**On the premises.** Electrons occupy $z>0$ before an infinitely high wall at $z=0$. The bands are parabolic with principal axes along $x,y,z$, the occupation is Boltzmann, and the bands are flat until a field is named. The model of Si(100) at 300 K has two valleys with $m_z=m_l$ and four with $m_z=m_t$. The masses $m_l=0.92\,m_e$ and $m_t=0.19\,m_e$ are assumed.

**On "the density at the wall".** In one valley the wall leaves the states $\sin kz$, and $2\sin^2kz=1-\cos2kz$. The in-plane motion cancels from the ratio to the density $n_0$ far from the wall:

$$\frac{n(z)}{n_0}=\frac{\int_0^\infty(1-\cos 2kz)\,e^{-\lambda^2k^2}dk}{\int_0^\infty e^{-\lambda^2k^2}dk}=1-e^{-z^2/\lambda^2},\qquad \lambda=\frac{\hbar}{\sqrt{2m_zk_BT}}.$$

The missing charge equals that of a dark layer of thickness

$$d=\int_0^\infty e^{-z^2/\lambda^2}dz=\frac{\sqrt\pi\,\lambda}{2}=\frac{h}{4\sqrt{2\pi m_zk_BT}}.$$

**Wrong attempt: one mass for six valleys.** Put $m_z=m_l$ everywhere. Then $n=n_0\,(1-e^{-z^2/\lambda_l^2})$, and the dark layer is $d_l=1.12$ nm thick. This answer is wrong.

**Symptom.** All six valleys share one band edge and one density-of-states mass $(m_lm_t^2)^{1/3}$, so the four with $m_z=m_t$ hold $\tfrac23n_0$. By themselves they contribute $\tfrac23d_t=1.65$ nm to the dark layer, more than the attempt allows for all six. The other two cannot compensate, because their missing charge is positive too.

**Faulty line.** It is "put $m_z=m_l$ everywhere". The length $\lambda$ belongs to a valley, so each valley must enter with its own $\lambda$, weighted by its share of $n_0$.

**Mended derivation.** With weights $\tfrac13$ and $\tfrac23$,

$$n(z)=n_0\left[1-\tfrac13e^{-z^2/\lambda_l^2}-\tfrac23e^{-z^2/\lambda_t^2}\right],\qquad d=\frac{\sqrt\pi}{2}\,\frac{\lambda_l+2\lambda_t}{3}.$$

This gives $d=2.02$ nm. The attempt is too small by 44.5 %.

The mended density rises from the wall more slowly than that of the attempt and stays below it at every $z>0$. Both profiles $n(z)/n_0$ are plotted for flat bands at 300 K, with $m_l=0.92\,m_e$ and $m_t=0.19\,m_e$. The area between each curve and $n/n_0=1$ is the thickness of its dark layer.

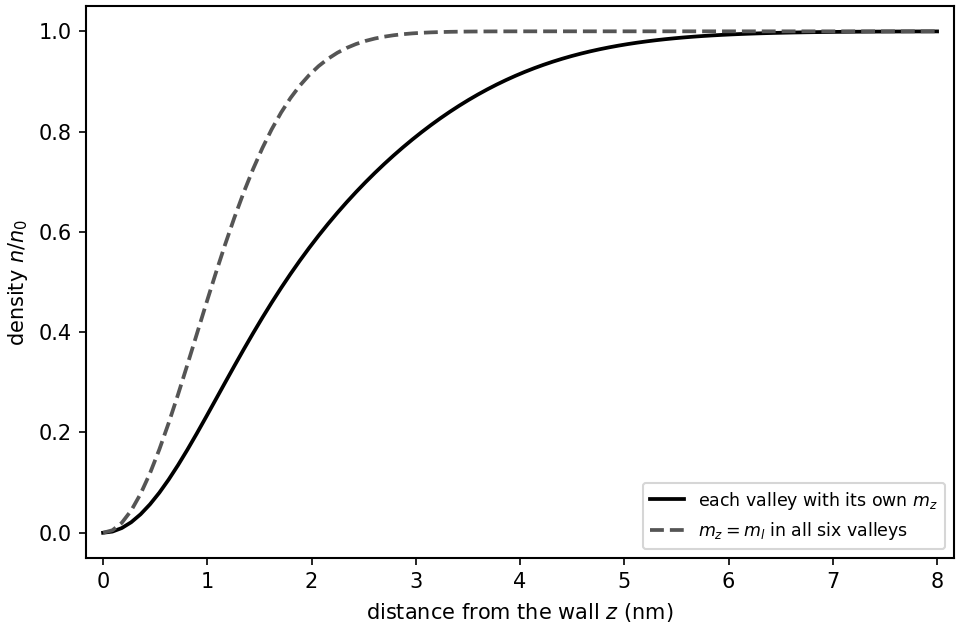

**On "at weak field".** Let the potential energy be $qFz$ with $q,F>0$, and set $f=qF/k_BT$. Compare both counts at the same Fermi level, with $n_0$ now the classical density at the wall, so $N_{cl}=n_0/f$. For one valley, the Feynman–Kac formula gives

$$n(z)=n_0e^{-fz}\left\langle\chi\,e^{-f\delta}\right\rangle .$$

The average runs over closed thermal paths from $z$; $\chi$ is 1 if the path avoids the wall and 0 otherwise, and $\delta$ is its mean displacement, of order $\lambda$. At $f=0$ inside the average, $\langle\chi\rangle=1-e^{-z^2/\lambda^2}$. The term linear in $\delta$ cancels by symmetry away from the wall and survives over a depth of order $\lambda$. It changes $N$ by order $n_0f\lambda^2$, as does the quadratic term over the depth $1/f$. Hence $N_{qm}=n_0(1/f-d)+O(n_0f\lambda^2)$. Summed over valleys,

$$\frac{N_{qm}}{N_{cl}}=1-\frac{qFd}{k_BT}+O(f^2\lambda_t^2).$$

**Size of the error in the count.** At $F=10000$ V/cm, $f\lambda_t=0.108$. To first order the mended ratio is 0.922, while the single mass gives 0.957.